# The Andreev conductance threshold of a superconducting silicide contact

A silicide contact on a semiconductor wire has a zero-bias conductance $G_N$ when the silicide is normal and $G_{NS}$ when it is superconducting. Eight problems derive the ratio $g=G_{NS}/G_N$ from the transmission of the contact, find the transmission at which the ratio passes through one, and apply the result to a model of a PtSi contact on a p-type Si nanowire.

## Conventions and premises

The $x$ axis runs from a normal reservoir through the wire and a barrier into the silicide, which fills $x>0$. The energy $E$ is measured from the Fermi level of the silicide, and $e>0$ is the elementary charge. A bias $V$ puts the electrochemical potential of the reservoir at $E=eV$, and the current $I$ is $e$ times the net flow of electrons toward the silicide. The letter $T$ is a transmission probability, $0<T\le1$, and $\Theta$ is the temperature. A *channel* is one transverse mode with its two spin states.

An *electron* is a filled state above the Fermi level, and an *Andreev hole* is an empty state below it. Both exist in any band that crosses the Fermi level, including the valence band of a degenerate p-type wire. The band carriers that make the wire p-type are called *valence holes*.

The results hold under five premises:

1. Transport is elastic and phase coherent, and the excitations do not interact. The wire is ballistic, and the reservoir absorbs everything that returns to it.
2. The magnetic field is zero, and scattering does not depend on spin.
3. All normal scattering, including the velocity mismatch between wire and silicide, is contained in one scattering matrix. This matrix is independent of energy and is the same for the normal and the superconducting silicide.
4. The pair potential vanishes for $x<0$ and equals a real constant $\Delta>0$, the gap, for $x>0$. The silicide is a spin-singlet superconductor in equilibrium.
5. The gap is small compared with the Fermi energy of the silicide, whose dispersion is linearised about the Fermi level.

## Problem 1. The normal contact

Find the conductance of one channel when the silicide is normal, and the relations that current conservation imposes on the scattering amplitudes.

**Solution.** An interval $dk$ holds $dk/2\pi$ states per unit length and spin. They move at the velocity $\hbar^{-1}dE/dk$, so they carry a particle flux $dE/h$, whatever the effective mass. With the Fermi function $f(E)=1/(e^{E/k_B\Theta}+1)$ and two spin states,

$$I=\frac{2e}{h}\int T\,[f(E-eV)-f(E)]\,dE .$$

The bracket integrates to $eV$, which gives the Landauer formula

$$G_N=G_Q\,T,\qquad G_Q=\frac{2e^2}{h}. \tag{1}$$

A fully open channel has the resistance $1/G_Q=$ 12.9 kΩ.

Let $r$ and $t$ be the flux-normalised reflection and transmission amplitudes for an electron that arrives from the wire, and $r'$ and $t'$ those for one that arrives from the silicide. Current conservation makes the scattering matrix unitary:

$$|t|^2=|t'|^2=T,\qquad |r|^2=|r'|^2=R=1-T,\qquad r\,t'^*+t\,r'^*=0 .$$

Multiplying the last relation by $t'$ gives

$$t\,t'\,r'^*=-rT. \tag{2}$$

An Andreev hole at energy $E$ is a missing electron at $-E$ and scatters with the complex conjugates of that electron's amplitudes. By premise 3 these are $r^*$, $t^*$, $r'^*$ and $t'^*$ at every energy.

## Problem 2. Reflection without a barrier

An electron moving toward $+x$ meets the step in the pair potential. Find the amplitude $a$ with which it returns as an Andreev hole.

**Solution.** Factor the fast oscillation $e^{ik_Fx}$ out of the wave function, where $k_F$ is the Fermi wave number of the silicide. With the Fermi velocity $v_S$, the electron and hole envelopes obey the linearised Bogoliubov–de Gennes equations

$$-i\hbar v_S\,\psi_e'+\Delta\,\psi_h=E\,\psi_e,\qquad i\hbar v_S\,\psi_h'+\Delta\,\psi_e=E\,\psi_h .$$

Where the pair potential vanishes, $\psi_e$ travels toward $+x$ and $\psi_h$ toward $-x$. They are the incident and the reflected wave. In the superconductor, a solution proportional to $e^{iqx}$ requires

$$(\hbar v_Sq)^2=E^2-\Delta^2,\qquad \frac{\psi_h}{\psi_e}=\frac{E-\hbar v_Sq}{\Delta}.$$

For $|E|<\Delta$ the solution must decay into the silicide, so $\hbar v_Sq=i\sqrt{\Delta^2-E^2}$. For $E>\Delta$ it must carry particles away from the interface, so $\hbar v_Sq=+\sqrt{E^2-\Delta^2}$. Both envelopes are continuous at $x=0$, which makes their ratio the reflection amplitude. With $\varepsilon=E/\Delta$,

$$a=\begin{cases}\varepsilon-i\sqrt{1-\varepsilon^2}, & |\varepsilon|\le1,\\ \varepsilon-\sqrt{\varepsilon^2-1}, & \varepsilon>1.\end{cases} \tag{3}$$

For $\varepsilon<-1$ the outgoing solution has the opposite sign of $q$, so $a(\varepsilon)=-a(-\varepsilon)$. An incident Andreev hole belongs to the branch near $-k_F$. There $v_S$ changes sign, which exchanges $\psi_e$ and $\psi_h$ in the equations, so the hole turns into an electron with the same amplitude $a$.

Inside the gap $|a|=1$: every electron returns as a hole, and the charge of two electrons enters the superconductor as a Cooper pair. This is Andreev reflection. At the Fermi level $a=-i$, so two successive conversions multiply a wave by $a^2=-1$.

## Problem 3. Barrier and superconductor together

Put the barrier directly in front of the superconductor. For an electron arriving from the wire with $|E|<\Delta$, find the probability $A$ that it returns as an Andreev hole and the probability $B$ that it returns as an electron.

**Solution.** Let $c$ be the amplitude of the electron wave that runs from the barrier toward the superconductor. One contribution to it is the transmitted wave $t$. The other is the wave $c$ itself after a round trip of four steps:

- conversion into a hole, with factor $a$;
- reflection of the hole at the barrier, with factor $r'^*$;
- conversion back into an electron, with factor $a$;
- reflection of the electron at the barrier, with factor $r'$.

Hence $c=t+Ra^2c$, or $c=t/(1-Ra^2)$. The hole escapes into the wire with amplitude $t'^*$ after the first step. The electron escapes with amplitude $t'$ after the third step and adds to the directly reflected wave. The outgoing amplitudes are

$$r_{he}=\frac{t'^*\,t\,a}{1-Ra^2},\qquad r_{ee}=r+\frac{t\,t'\,r'^*a^2}{1-Ra^2}=\frac{r\,(1-a^2)}{1-Ra^2}, \tag{4}$$

where the last form uses Eq. (2) and $R+T=1$.

Inside the gap, Eq. (3) gives $|a|=1$ and $\mathrm{Re}\,a^2=2\varepsilon^2-1$. Therefore $|1-a^2|^2=4(1-\varepsilon^2)$ and $|1-Ra^2|^2=(1+R)^2-4R\varepsilon^2$. With $1+R=2-T$,

$$A=\frac{T^2}{(2-T)^2-4R\varepsilon^2},\qquad B=\frac{4R\,(1-\varepsilon^2)}{(2-T)^2-4R\varepsilon^2}. \tag{5}$$

Because $T^2+4R=(2-T)^2$, the two probabilities add to one. The phases of the barrier amplitudes have dropped out, so barriers of different shape but equal $T$ give the same $A$ and $B$.

## Problem 4. The threshold

Find the zero-bias ratio $g$ of one channel at zero temperature. Determine when it exceeds one, find its tunnel limit, and identify the role of phase coherence.

**Solution.** Each incident electron brings one unit of charge toward the contact. Normal reflection takes back $B$ units. An Andreev hole has the opposite charge and moves in the opposite direction, so it adds $A$ units. Replacing $T$ in the current of Problem 1 by this balance gives the Blonder–Tinkham–Klapwijk formula

$$I=\frac{2e}{h}\int K(E)\,[f(E-eV)-f(E)]\,dE,\qquad K=1-B+A. \tag{6}$$

At zero temperature $dI/dV=G_QK(eV)$. Inside the gap $K$ is twice $A$, and Eq. (5) at $\varepsilon=0$ gives

$$G_{NS}=G_Q\,\frac{2T^2}{(2-T)^2}.$$

Dividing by Eq. (1) gives the zero-temperature ratio, written $g_0$:

$$\boxed{\,g_0(T)=\frac{2T}{(2-T)^2}\,} \tag{7}$$

**Threshold.** The derivative $dg_0/dT=2(2+T)/(2-T)^3$ is positive, so $g_0$ rises steadily from zero in the opaque limit to two at $T=1$. The condition $g_0>1$ reads $2T>(2-T)^2$, or

$$T^2-6T+4<0 .$$

The roots are $3\pm\sqrt5$, and the larger lies above one. The superconducting contact therefore conducts better than the normal one if and only if

$$\boxed{\,T>T_{\rm th}=3-\sqrt5\,} \tag{8}$$

Numerically, $T_{\rm th}=$ 0.764.

**Tunnel limit.** As $T\to0$, Eq. (7) gives $g_0\simeq T/2$ and $G_{NS}\simeq G_QT^2/2$. The *ratio* is proportional to $T$, and the subgap *conductance* is proportional to $T^2$. The two powers of $T$ come from the factors $t$ and $t'^*$ in Eq. (4): both the electron and the hole have to cross the barrier.

**Role of coherence.** At $E=0$ the hole amplitude in Eq. (4) expands as

$$r_{he}=-i\,t'^*t\,(1-R+R^2-\dots).$$

Successive round trips alternate in sign because $a^2=-1$. Adding the probabilities of the same paths would give $T^2(1+R^2+R^4+\dots)=T/(2-T)$ in place of $A$, and a ratio $2/(2-T)$ that exceeds one for every $T$. The suppression below $T_{\rm th}$ is thus the result of destructive interference between the round trips.

Adding the amplitudes of the round trips gives Eq. (7) and adding their probabilities gives $2/(2-T)$; the figure compares the two ratios as functions of $T$ for one channel at zero temperature. The coherent ratio $g_0$ starts along the tunnel limit $T/2$ and crosses one at $T_{\rm th}=$ 0.764, whereas the sum of probabilities stays above one. The two meet at the value two at $T=1$, where the barrier reflects nothing and no round trips remain to interfere.

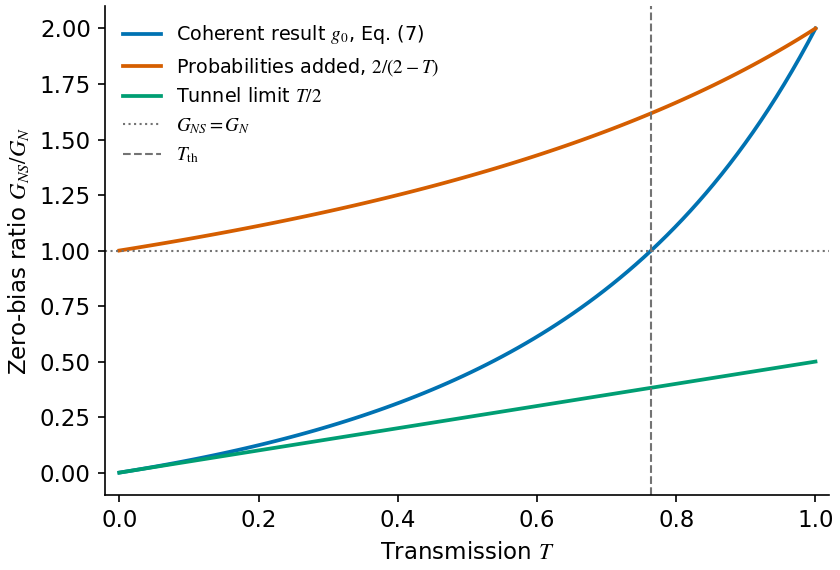

## Problem 5. Several channels

A contact has independent channels with transmissions $T_n$, and the temperature is zero.

(a) What does a measured ratio reveal about the $T_n$? Take a hypothetical reading of $g=$ 1.2.

(b) Compare a contact that has one channel of transmission 0.9 with a contact that has nine channels of transmission 0.1 each.

**Solution.** (a) The conductances of the channels add, so

$$g=\frac{\sum_nT_n\,g_0(T_n)}{\sum_nT_n}. \tag{9}$$

This is an average of $g_0(T_n)$ with positive weights. Define an effective transmission by $g_0(T_{\rm eff})=g$. Equation (7) turns this into $gT_{\rm eff}^2-(4g+2)T_{\rm eff}+4g=0$. The two roots have the product 4, so the one that does not exceed unity is the smaller:

$$T_{\rm eff}=\frac{2g+1-\sqrt{4g+1}}{g}. \tag{10}$$

An average lies between its smallest and largest entries, and $g_0$ is increasing. Hence

$$\min_nT_n\le T_{\rm eff}\le\max_nT_n .$$

A ratio above one proves that at least one channel has $T_n>T_{\rm th}$. The hypothetical reading requires a channel with a transmission of at least 0.826. This bound needs neither the contact area nor the number of channels.

(b) The two contacts have the same $\sum_nT_n$ and therefore the same normal resistance, 14.3 kΩ. The single open channel has $g=$ 1.49, and its resistance falls to 9.64 kΩ when the silicide is superconducting. The nine weak channels have $g=$ 0.0554, and their resistance rises to 259 kΩ. The ratio distinguishes two contacts that a normal resistance measurement cannot tell apart.

## Problem 6. Finite temperature

Express the zero-bias ratio of one channel at a temperature $\Theta$, for a given gap $\Delta$. Find the leading shift of the threshold in powers of $\tau=k_B\Theta/\Delta$.

**Solution.** Thermal excitations reach energies above the gap, where $a$ is real. Equation (4) then gives

$$K=1+\frac{T^2a^2-R\,(1-a^2)^2}{(1-Ra^2)^2}=\frac{T\,(1+a^2)}{1-Ra^2}.$$

Divide numerator and denominator by $a$ and use $1/a=\varepsilon+\sqrt{\varepsilon^2-1}$. Together with the subgap result,

$$K(\varepsilon)=\begin{cases}\dfrac{2T^2}{(2-T)^2-4R\varepsilon^2}, & 0\le\varepsilon\le1,\\ \dfrac{2T\varepsilon}{T\varepsilon+(2-T)\sqrt{\varepsilon^2-1}}, & \varepsilon>1.\end{cases} \tag{11}$$

Both branches equal two at the gap edge, and $K$ tends to the normal value $T$ far above it. The function is even in $\varepsilon$, because reversing the energy turns $a^2$ into its complex conjugate and leaves the probabilities unchanged.

Differentiating Eq. (6) at $V=0$ weights $K$ with $-\partial f/\partial E$. The normal conductance of Eq. (1) does not depend on temperature, so

$$g(T,\tau)=\frac1T\int_0^\infty\frac{K(\varepsilon)\,d\varepsilon}{2\tau\cosh^2(\varepsilon/2\tau)}. \tag{12}$$

The thermal weight integrates to one and has the second moment $\pi^2\tau^2/3$. Near the Fermi level, $K=K(0)\,[1+4R\varepsilon^2/(2-T)^2+\dots]$. For fixed $T$ and $\tau\to0$, the Sommerfeld expansion is therefore

$$g=g_0(T)\left[1+\frac{4\pi^2}{3}\,\frac{1-T}{(2-T)^2}\,\tau^2+O(\tau^4)\right].$$

To keep $g=1$, a shift $\delta T$ must cancel the correction. With $d\ln g_0/dT=(2+T)/[T(2-T)]$, the shift to order $\tau^2$ is

$$\delta T=-\frac{4\pi^2}{3}\,\frac{T_{\rm th}(1-T_{\rm th})}{4-T_{\rm th}^2}\,\tau^2. \tag{13}$$

To this order, warming lowers the threshold by 0.695 $\tau^2$. For several channels, Eq. (9) holds with $g(T_n,\tau)$ in place of $g_0(T_n)$.

## Problem 7. From barrier to transmission

Model the wire as a square of side $w$ with hard walls and one parabolic valence band of mass $m$. Count valence-hole energies from the band edge into the band, with the Fermi level at $E_F$. Represent the Schottky barrier by a rectangle in $-d<x<0$, with the same mass and cross-section, in which the band edge lies at $E_F+\Phi$ with $\Phi>0$. Each channel continues into one silicide mode of velocity $v_S$. The wave function and its derivative divided by the local mass are continuous.

Find the transmission of each channel and the conditions under which it exceeds $T_{\rm th}$.

**Solution.** The transverse modes, labelled by $n=(n_y,n_z)$ with positive integers, have the energies

$$E_n=\frac{\pi^2\hbar^2}{2mw^2}\,(n_y^2+n_z^2).$$

A channel is open if $E_n<E_F$. Its velocity in the wire, its decay constant in the barrier and the associated velocity scale are

$$v_n=\sqrt{\frac{2(E_F-E_n)}{m}},\qquad \kappa_n=\frac{\sqrt{2m(\Phi+E_n)}}{\hbar},\qquad u_n=\frac{\hbar\kappa_n}{m}.$$

Let the outgoing wave have amplitude $C$ at $x=0$. The matching conditions there fix the wave in the barrier:

$$\psi=C\left[\cosh\kappa_nx+i\,\frac{v_S}{u_n}\sinh\kappa_nx\right].$$

At $x=-d$, an incident wave of unit amplitude and its reflection give $\psi=1+r$ and $(\hbar/m)\psi'=iv_n(1-r)$. Eliminating $r$ leaves

$$2iv_n=C\left[i(v_n+v_S)\cosh\kappa_nd+\left(\frac{v_nv_S}{u_n}-u_n\right)\sinh\kappa_nd\right].$$

The transmission is the flux ratio $T_n=(v_S/v_n)|C|^2$. Using $\cosh^2=1+\sinh^2$,

$$\frac1{T_n}=\alpha_n+\beta_n\sinh^2\kappa_nd, \tag{14}$$

$$\alpha_n=\frac{(v_n+v_S)^2}{4v_nv_S},\qquad \beta_n=\frac{(v_n^2+u_n^2)(v_S^2+u_n^2)}{4v_nv_Su_n^2}.$$

The transmission falls steadily with $d$, so two conditions must be met to exceed the threshold.

First, the contact must exceed it at $d=0$, where the reflection probability is $(v_n-v_S)^2/(v_n+v_S)^2$. This has to be less than $1-T_{\rm th}=\sqrt5-2$. With $s=(\sqrt5-2)^{1/2}$, the larger velocity divided by the smaller must stay below $(1+s)/(1-s)=$ 2.89. A greater mismatch keeps the channel below the threshold however thin the barrier is made.

Second, if the velocities pass this test, the barrier must be thinner than

$$d_n=\frac1{\kappa_n}\,\operatorname{arsinh}\sqrt{\frac{1/T_{\rm th}-\alpha_n}{\beta_n}}. \tag{15}$$

## Problem 8. A model PtSi contact on a p-type Si nanowire

Describe the contact by the model of Problem 7, with the assumed parameters below. The results belong to this model and are not measured properties of PtSi or Si.

| Assumed parameter | Value |
|---|---|
| Wire side $w$ | 15 nm |
| Valence-hole mass $m$ | 0.2 free-electron masses |
| Fermi energy $E_F$ in the wire | 60 meV |
| Barrier height $\Phi$ | 100 meV |
| Silicide velocity $v_S$ | 400 km/s |
| Critical temperature $\Theta_c$ of the silicide | 0.8 K |

Take the gap from the weak-coupling BCS relation at zero temperature, $\Delta=\pi\exp(-\gamma)\,k_B\Theta_c$, where $\gamma$ is Euler's constant. Assume that it keeps this value at 0.1 K and 0.2 K.

(a) Find the open channels.

(b) Find the resistances and the ratio $g$ without a barrier and for barriers of 0.5, 1 and 3 nm.

(c) Find the barrier thickness at which $g=1$ at zero temperature.

**Solution.** (a) The mode $(1,1)$ lies at 16.7 meV, and the degenerate modes $(1,2)$ and $(2,1)$ lie at 41.8 meV. The next mode, $(2,2)$, lies at 66.8 meV, above the Fermi level. Three channels are open. Index 1 will denote the lowest channel and index 2 each member of the pair.

| Channel | $v_n$ (km/s) | $\kappa_n$ (1/nm) | $\alpha_n$ | $\beta_n$ |
|---|---|---|---|---|
| 1 | 276 | 0.783 | 1.03 | 1.13 |
| 2 | 179 | 0.863 | 1.17 | 1.61 |

(b) The gap is $\Delta=$ 0.122 meV, so the two temperatures correspond to $\tau=$ 0.0709 and 0.142. Equation (14) gives the transmissions, and $G_N=G_Q(T_1+2T_2)$. The ratio follows from Eq. (9), with Eq. (7) at zero temperature and a numerical integration of Eq. (12) otherwise.

| $d$ (nm) | $T_1$ | $T_2$ | $1/G_N$ (kΩ) | $1/G_{NS}$ at $\Theta=0$ (kΩ) | $g$ at $\Theta=0$ | $g$ at 0.1 K | $g$ at 0.2 K |
|---|---|---|---|---|---|---|---|
| 0 | 0.966 | 0.854 | 4.82 | 3.25 | 1.48 | 1.49 | 1.52 |
| 0.5 | 0.821 | 0.671 | 5.96 | 6.48 | 0.920 | 0.931 | 0.968 |
| 1 | 0.531 | 0.370 | 10.1 | 27.6 | 0.368 | 0.374 | 0.401 |
| 3 | 0.0317 | 0.0139 | 217 | 1.80 × 10⁴ | 0.0120 | 0.0122 | 0.0192 |

Without a barrier, all three channels exceed $T_{\rm th}$, and superconductivity lowers the resistance. The velocity mismatch keeps $g$ below two.

At $d=$ 0.5 nm, channel 1 is still above the threshold, but the pair is below it and pulls the average under one. A ratio below one therefore does not exclude a channel above the threshold. Equation (10) gives $T_{\rm eff}=$ 0.736 at zero temperature, between $T_2$ and $T_1$ as Problem 5 requires.

At $d=$ 3 nm, superconductivity multiplies the zero-temperature resistance by 83.2. Warming to 0.2 K raises the conductance of this contact by a factor of 1.60, against 1.02 for the contact without a barrier. None of the four contacts changes sides of $g=1$ at the listed temperatures.

(c) Equation (15) gives $d_1=$ 0.605 nm and $d_2=$ 0.335 nm. For $d<d_2$ all channels are above the threshold and $g>1$. For $d>d_1$ all are below it and $g<1$.

Between these thicknesses, each channel contributes $2T_n^2/(2-T_n)^2-T_n$ to $(G_{NS}-G_N)/G_Q$. The derivative of this contribution, $8T_n/(2-T_n)^3-1$, is positive for $T_n\ge1/2$. The smallest transmission in the interval is 0.605, so $G_{NS}-G_N$ falls steadily with $d$ and has a single zero. Solving Eq. (9) for $g=1$ places it at $d=$ 0.448 nm, where $T_1=$ 0.847 and $T_2=$ 0.702 lie on either side of $T_{\rm th}$.

At this thickness the normal two-terminal resistance is 5.73 kΩ. Multiplied by the cross-section $w^2$, it corresponds to a contact resistivity of 1.29 × 10⁻⁸ Ω cm², which includes the resistance $1/(3G_Q)$ of three fully open channels. As the barrier thickness is varied at zero temperature, the model contact gains conductance from superconductivity when its normal resistivity is below this value and loses conductance when it is above.